How narrow must a free-electron Gaussian packet, $f\propto e^{-r^2/2a^2}$, be before its kinetic energy needs the $p^4$ term, and then the $p^6$ term, to stay within 1 millihartree? The figure gives relative errors against the exact average of $\sqrt{c^4+c^2p^2}-c^2$, so an absolute tolerance requires the energy scale as well.

Take both readings at $a=10/c=0.073$ bohr. There the kinetic energy is close to $3/(4a^2)=141$ hartree. The blue curve reads $\varepsilon_2\approx6\times10^{-3}$, to about 10%; call the salmon reading at the same abscissa $\varepsilon_4$.

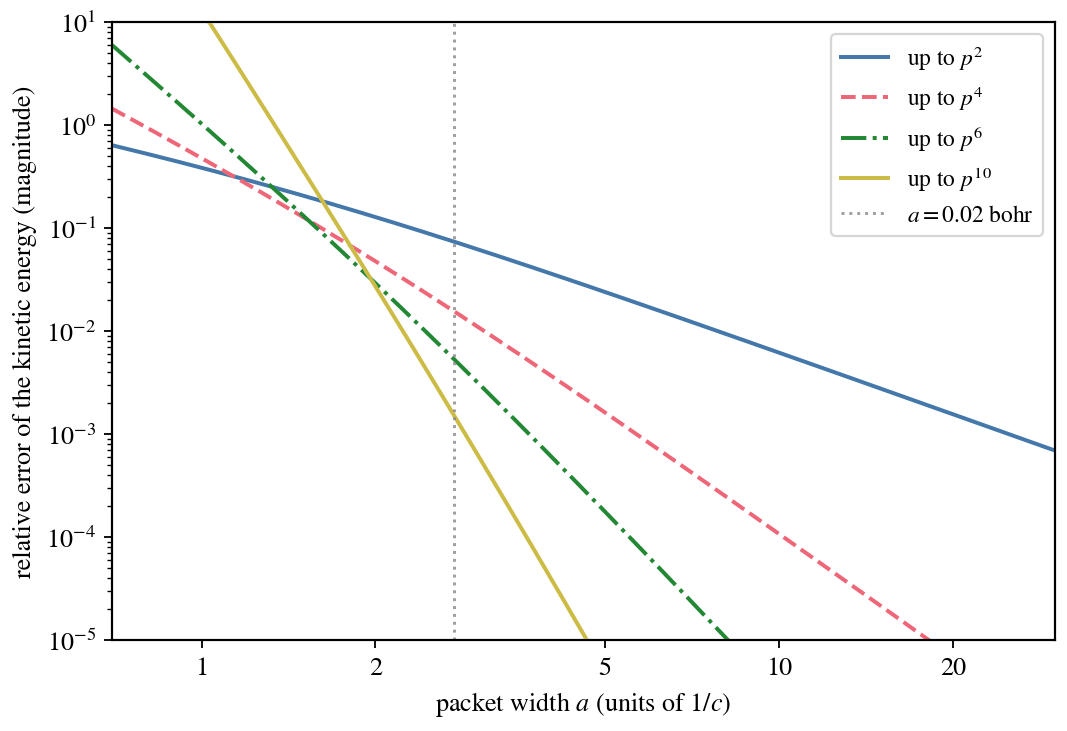

From 10 to 20 on the axis, blue falls about fourfold, as expected when the first omitted term dominates. Multiplying by an energy that itself scales as $a^{-2}$ makes the absolute error fall as $a^{-4}$. The $p^2$ error at the reading point is $0.006\times141\approx0.85$ hartree, and it reaches 1 millihartree at

$$
a_2\approx0.073\,(850)^{1/4}\approx0.39\pm0.01\ \text{bohr}.
$$

This lies beyond the right edge of the plot, so it rests on the leading power law. For salmon the absolute error falls as $a^{-6}$:

$$
a_4\approx0.073\left(\frac{141\,\varepsilon_4}{10^{-3}}\right)^{1/6}\approx0.115\pm0.002\ \text{bohr}.
$$

The roots reduce a 10% reading error to 2.5% and 1.7%.

At this tolerance, $p^2$ suffices above roughly 0.4 bohr. The $p^4$ term is needed below that and is sufficient down to just over 0.1 bohr, a window of only a factor of 3.4 in width. For narrower packets $p^6$ matters too.

Adding orders has its own limit. Yellow meets the bottom of the frame, $10^{-5}$, near $a=4.6/c=0.034$ bohr. The energy there is about 650 hartree, so even the sum through $p^{10}$ misses by 6 or 7 millihartree. Higher orders extend the range only slightly, because the series is asymptotic: its smallest term, near $p^{2n}$ with $n\approx(ac)^2$, sets the attainable accuracy. Below about $3.8/c$, or 0.028 bohr, no truncation reaches 1 millihartree, and the square root itself has to be averaged.